Student: The claim is that two qubits rule out preassigned measurement values in every state, including the maximally mixed one. But that state behaves like two fair coins. What can it rule out?

Lecturer: Values that are fixed in advance and do not depend on which compatible measurements accompany them. We will build a sum S of six correlations, prove that such values give S ≤ 4, and prove that quantum theory gives S = 6 in every state. Write I and I₄ for the 2×2 and 4×4 identities. There are two quantum premises.

Q1. The system is two qubits. Its state is a density operator ρ, a positive semidefinite 4×4 matrix with tr ρ = 1.

Q2. Measuring a Hermitian operator A with A² = I₄ gives an outcome a = +1 or −1. With P(a) = (I₄ + aA)/2, the outcome has probability tr[ρP(a)] (the Born rule) and leaves the state P(a)ρP(a) divided by that probability (the Lüders rule).

Multiplying out and using A² = I₄ and a² = 1 gives

P(a)² = P(a),  P(a)P(−a) = 0,  P(+1) + P(−1) = I₄,  P(a)A = aP(a).  (1)

Student: Which operators do we measure?

Lecturer: Products of the Pauli matrices X = |0⟩⟨1| + |1⟩⟨0|, Y = −i|0⟩⟨1| + i|1⟩⟨0| and Z = |0⟩⟨0| − |1⟩⟨1|. These are Hermitian and traceless, and they satisfy

X² = Y² = Z² = I,
XY = −YX = iZ,  YZ = −ZY = iX,  ZX = −XZ = iY.  (2)

With the left factor acting on the first qubit, the Peres-Mermin square is

         column 1   column 2   column 3
row 1    X⊗I        I⊗X        X⊗X
row 2    I⊗Z        Z⊗I        Z⊗Z
row 3    X⊗Z        Z⊗X        Y⊗Y

Tensor products multiply factor by factor, so each entry is Hermitian, is traceless and squares to I₄. Call a row or a column a context. There are six contexts, each entry belongs to two of them, and the three entries of a context commute.

Student: I doubt that for column 3. X and Z anticommute, so why should X⊗X commute with Z⊗Z?

Lecturer: Because they anticommute twice. Reversing the order of two entries produces one minus sign for each qubit on which they carry different Pauli matrices, and none where the factors agree or one factor is I. In rows 1 and 2 and in columns 1 and 2, no pair produces a minus sign. In row 3 and in column 3, every pair produces one on each qubit, and the two signs cancel.

Now multiply the first two entries of each context, using (2):

row 1: (X⊗I)(I⊗X) = X⊗X
row 2: (I⊗Z)(Z⊗I) = Z⊗Z
row 3: (X⊗Z)(Z⊗X) = (−iY)⊗(iY) = Y⊗Y
column 1: (X⊗I)(I⊗Z) = X⊗Z
column 2: (I⊗X)(Z⊗I) = Z⊗X
column 3: (X⊗X)(Z⊗Z) = (−iY)⊗(−iY) = −Y⊗Y

Each result is the third entry of its context, apart from the minus sign in the last line. If A₁, A₂, A₃ are the entries of a context, then, since A₃² = I₄,

A₁A₂ = σA₃,  A₁A₂A₃ = σI₄,  (3)

where σ = −1 for column 3 and σ = +1 for the other five contexts.

Student: That minus sign looks like a convention. Replace Y⊗Y by −Y⊗Y and it goes away.

Lecturer: It moves to row 3. Changing the sign of any entry changes σ for one row and one column, so the product of the six signs stays −1. The argument rests on that product.

Student: Still, (3) is about operators. A measurement gives me three numbers, one after another, and each step changes the state. Why should the numbers obey the same rule?

Lecturer: Apply Q2 three times, writing P₁, P₂, P₃ for the projectors belonging to the outcomes a₁, a₂, a₃. Each normalising denominator cancels the probability of the preceding step, so the joint probability is

p(a₁, a₂, a₃) = tr(P₃P₂P₁ρP₁P₂P₃) = tr(ρP₁P₂P₃).  (4)

The second equality uses the cyclic property of the trace, the commutation of the projectors, and P² = P. From (3) we have A₃ = σA₁A₂, and then (1) gives P₁P₂A₃ = σa₁a₂P₁P₂. Insert P₃ = (I₄ + a₃A₃)/2 into (4):

p(a₁, a₂, a₃) = ½(1 + σa₁a₂a₃) tr(ρP₁P₂).  (5)

The first factor vanishes when a₁a₂a₃ = −σ. The outcomes therefore multiply to σ with probability 1, whatever ρ is.

Let R₁, R₂, R₃ be the products of the three outcomes in the rows, and C₁, C₂, C₃ those in the columns. Each run starts from the same preparation and measures one context. With angle brackets for the mean over runs of that context, define

S = ⟨R₁⟩ + ⟨R₂⟩ + ⟨R₃⟩ + ⟨C₁⟩ + ⟨C₂⟩ − ⟨C₃⟩.  (6)

Each mean enters with its own σ as coefficient, so each term is σ² = 1, and

S = 6 for every ρ.  (7)

Student: Then state precisely what the rival theory says.

Lecturer: A noncontextual model is one that satisfies three premises.

N1. In each run a variable λ fixes a table of nine values v(A, λ), each +1 or −1, one for each entry A of the square.

N2. A measurement of A returns v(A, λ), whether it is made as part of its row or of its column, and whichever entries of that context were measured before it.

N3. The probability distribution of λ may depend on the preparation, but it does not depend on the context chosen.

Student: N2 seems rigged. If quantum measurements disturb each other, why would anyone expect a value to survive its neighbours?

Lecturer: Because within a context the quantum statistics show no such disturbance. Equation (4) is the same for every order of measurement. Summing it over a₂ and a₃ with (1) leaves tr(ρP₁), and likewise for the other entries, so an entry has the same outcome distribution in its row as in its column. If you measure A₁ again after A₂ and A₃, the projector for the opposite outcome commutes through P₂ and P₃ and annihilates P₁, so the first result is repeated with certainty. N2 proposes to explain these facts by one value per entry in each run.

Student: Then let me build the table. I give X⊗I, I⊗X, Z⊗I and I⊗Z any values x₁, x₂, z₁ and z₂, and fill in the rest by multiplying.

Lecturer: To reproduce (5), rows 1 and 2 force v(X⊗X) = x₁x₂ and v(Z⊗Z) = z₁z₂. Columns 1 and 2 force v(X⊗Z) = x₁z₂ and v(Z⊗X) = z₁x₂. Row 3 then requires v(Y⊗Y) = x₁x₂z₁z₂, while column 3 requires v(Y⊗Y) = −x₁x₂z₁z₂. A value of +1 or −1 cannot equal its own negative. Your four starting values were arbitrary, so no table satisfies all six product rules.

Student: You made my table obey the quantum product rules. Suppose I drop them and let it break a rule now and then.

Lecturer: The inequality covers that case, because it uses no product rule. Take any of the 2⁹ tables and compute from it the six numbers R₁, R₂, R₃, C₁, C₂ and −C₃, each +1 or −1. The product R₁R₂R₃ contains each of the nine values once, and so does C₁C₂C₃. Hence

R₁R₂R₃C₁C₂(−C₃) = −(product of the nine values)² = −1.

An odd number of the six terms must therefore be negative. With one, three or five negative terms, their sum s(λ) is 4, 0 or −4.

By N1 and N2, the product recorded in a run is the product taken from that run's table. By N3, all six means in (6) are averages over the same distribution of λ, so S is the average of s(λ). An average cannot exceed the largest value averaged, which gives

S ≤ 4 for every noncontextual model.  (8)

The table with all nine values +1 has s = 5 − 1 = 4, so the bound is attained. Equations (7) and (8) are incompatible for every ρ, and this is what state-independent contextuality means.

Student: Perhaps determinism is the culprit. Let λ fix probabilities instead of values.

Lecturer: Suppose that, given λ, the outcomes in a context are independent, each with a probability that depends on its entry and on λ but not on the context. Then draw all nine outcomes in advance with those probabilities and include the draws in λ. The enlarged model gives the same statistics and satisfies N1 to N3, so (8) still holds.

Student: Back to my coins. The state ρ = I₄/4 equals (I/2)⊗(I/2), which has no entanglement and no correlation between the qubits. Where does the 6 come from?

Lecturer: Put that state into (5). We have P₁P₂ = (I₄ + a₁A₁ + a₂A₂ + a₁a₂σA₃)/4. The three entries are traceless, so tr(P₁P₂) = 1 and

p(a₁, a₂, a₃) = (1 + σa₁a₂a₃)/8.  (9)

Four triples have probability 1/4 each, and the other four have probability zero. Summing over any one outcome gives 1/4 for each pair of values of the other two. So any two outcomes in a context are indeed independent fair coins, but they determine the third. That constraint comes from the operator identity (3), and it needs no entanglement in the input.

Student: How would I measure X⊗X on two transmons? I would read X on each and multiply.

Lecturer: That is a different operation from the one in Q2. It leaves each qubit in an eigenstate of X. Since Z exchanges the two eigenstates of X, the mean of Z⊗Z afterwards is zero, even if Z⊗Z had a definite value before. We need to read the product without reading its factors.

Model each transmon as a two-level system, and take an ancilla qubit prepared in |0⟩. The Hadamard gate H = (X + Z)/√2 sends |0⟩ to (|0⟩ + |1⟩)/√2 and |1⟩ to (|0⟩ − |1⟩)/√2. Apply H to the ancilla, apply A to the pair conditional on the ancilla being in |1⟩, and apply H again. With the ancilla written first and the pair in a state |ψ⟩,

|0⟩|ψ⟩ → (|0⟩|ψ⟩ + |1⟩|ψ⟩)/√2
→ (|0⟩|ψ⟩ + |1⟩A|ψ⟩)/√2
→ |0⟩ ½(I₄ + A)|ψ⟩ + |1⟩ ½(I₄ − A)|ψ⟩.

Read the ancilla, recording 0 as a = +1 and 1 as a = −1. The pair is left in P(a)|ψ⟩, up to normalisation, with probability ⟨ψ|P(a)|ψ⟩. By linearity this realises Q2 for mixed states too. The conditional A consists of one controlled Pauli gate for each factor other than I. We use a fresh ancilla for each measurement, and the same circuit for an entry in both of its contexts.

Student: If those circuits are imperfect, they might alter the hidden values between steps. Then N2 fails, and your bound goes with it.

Lecturer: We can calculate how much failure is required. Keep N1 and N3, number the contexts k = 1 to 6, and let δₖ be the probability that the product recorded in context k differs from the product in the table. Such a difference has magnitude 2, so that mean shifts by at most 2δₖ. Adding the six shifts to (8) gives

S ≤ 4 + 2(δ₁ + … + δ₆).  (10)

To reach S = 6, the δₖ must sum to at least 1. The table of nine +1 values achieves this if Y⊗Y reports −1 whenever it is measured in column 3. So hidden values can reproduce the six products, provided they give up noncontextuality.

Student: And does the quantum prediction stay above 4 once there is noise?

Lecturer: Take a model with perfect, instantaneous gates and two noise sources, described by three assumed parameters ε, τ and T. First, each ancilla result is recorded with the wrong sign with probability ε < 1/2, independently of everything else and without further effect on the pair. Second, during the interval τ between consecutive measurements, the pair depolarises with time constant T. On any operator W this acts as

D(W) = wW + (1 − w) tr(W) I₄/4,  w = exp(−τ/T).

A recorded sign r arises either from the outcome r correctly recorded or from the outcome −r wrongly recorded. The unnormalised state that follows it is

Jᵣ(W) = (1 − ε)P(r)WP(r) + εP(−r)WP(−r).

The probability of three recorded signs is the trace of the operator obtained by applying J, D, J, D, J in turn to ρ. To find the mean of their product, weight that probability by the three signs and sum over them. All the maps are linear, so each J is replaced by M = J₊ − J₋. Expanding the projectors gives P(+1)WP(+1) − P(−1)WP(−1) = (AW + WA)/2, and therefore

M(W) = η(AW + WA)/2,  η = 1 − 2ε.  (11)

Now follow the maximally mixed input through a context. Both intervals act on traceless operators, so D simply multiplies by w, and the second measurement uses A₁A₂ = A₂A₁ = σA₃:

first measurement: I₄/4 → ηA₁/4
first interval: → ηwA₁/4
second measurement: → η²wσA₃/4
second interval: → η²w²σA₃/4
third measurement: → η³w²σI₄/4

The trace of the last operator is σg, with g = η³w². Inserting this mean for each context into (6),

S = 6g = 6(1 − 2ε)³ exp(−2τ/T).  (12)

This exceeds 4 when g > 2/3. Solving for the readout error, and taking w² > 2/3 so that the limit is positive, the condition is

ε < ε₀ = ½[1 − (2/(3w²))^(1/3)].  (13)

Student: A finite number of runs could also exceed 4 by chance. Give me numbers, with the scatter included.

Lecturer: Each recorded product is +1 or −1 with mean σg, so its variance is 1 − g². With N independent runs per context, each of the six sample means has variance (1 − g²)/N. The variances add, so the estimate of S has standard deviation

Δ = √[6(1 − g²)/N].  (14)

For the two model transmons with maximally mixed input, assume ε = 0.02, τ = 400 ns and T = 20000 ns, and take N = 1000 runs per context. Then η = 0.960, w = 0.9802 and g = 0.850. The three rows and the first two columns each have mean product +0.850, and column 3 has mean product −0.850. Equations (12) and (14) give

S = 5.10,  Δ = 0.041.

The model's S lies above the noncontextual bound by 1.10, which is 27 standard deviations. By (13), the violation persists at this τ and T for readout errors below ε₀ = 0.0573. By (10), any table of preassigned values that obeys N3 and accounts for this S must disagree with the recorded product with a probability of at least 9.2 percent, averaged over the six contexts.

How much noise can the violation survive? The plot shows S from (12) against the readout error ε for four intervals τ, with maximally mixed input and T = 20000 ns held fixed. For our τ = 400 ns the curve crosses the noncontextual bound at ε₀ = 0.0573; a longer interval moves the crossing to smaller ε, and at τ = T/4 the sum stays below 4 even with perfect readout.

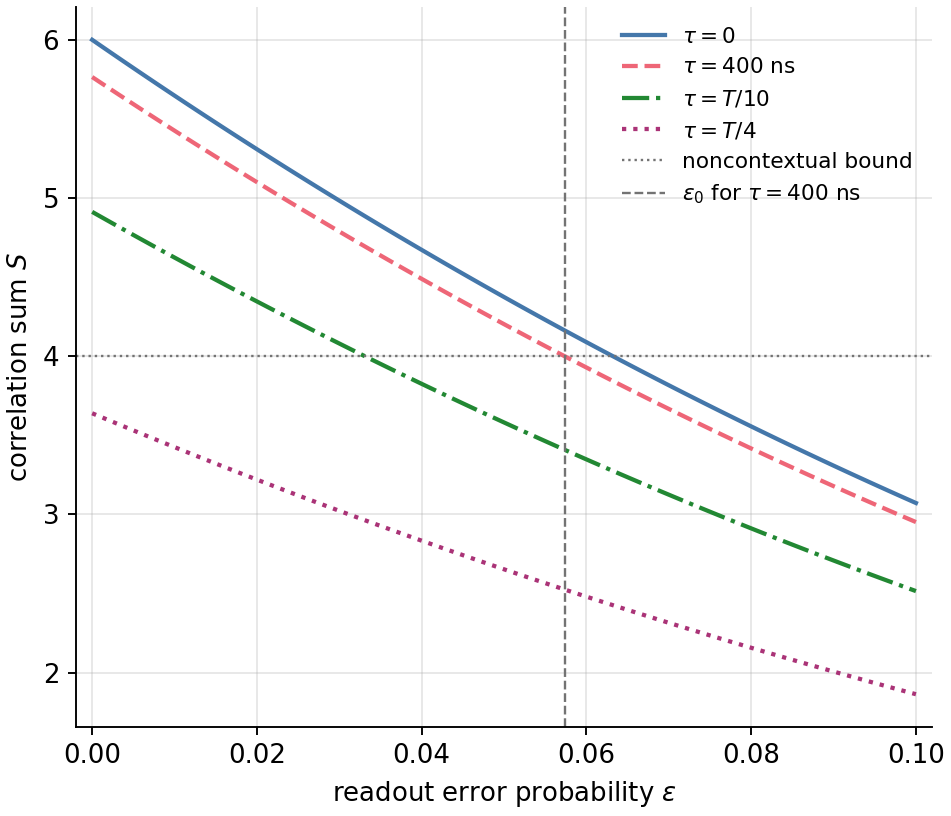

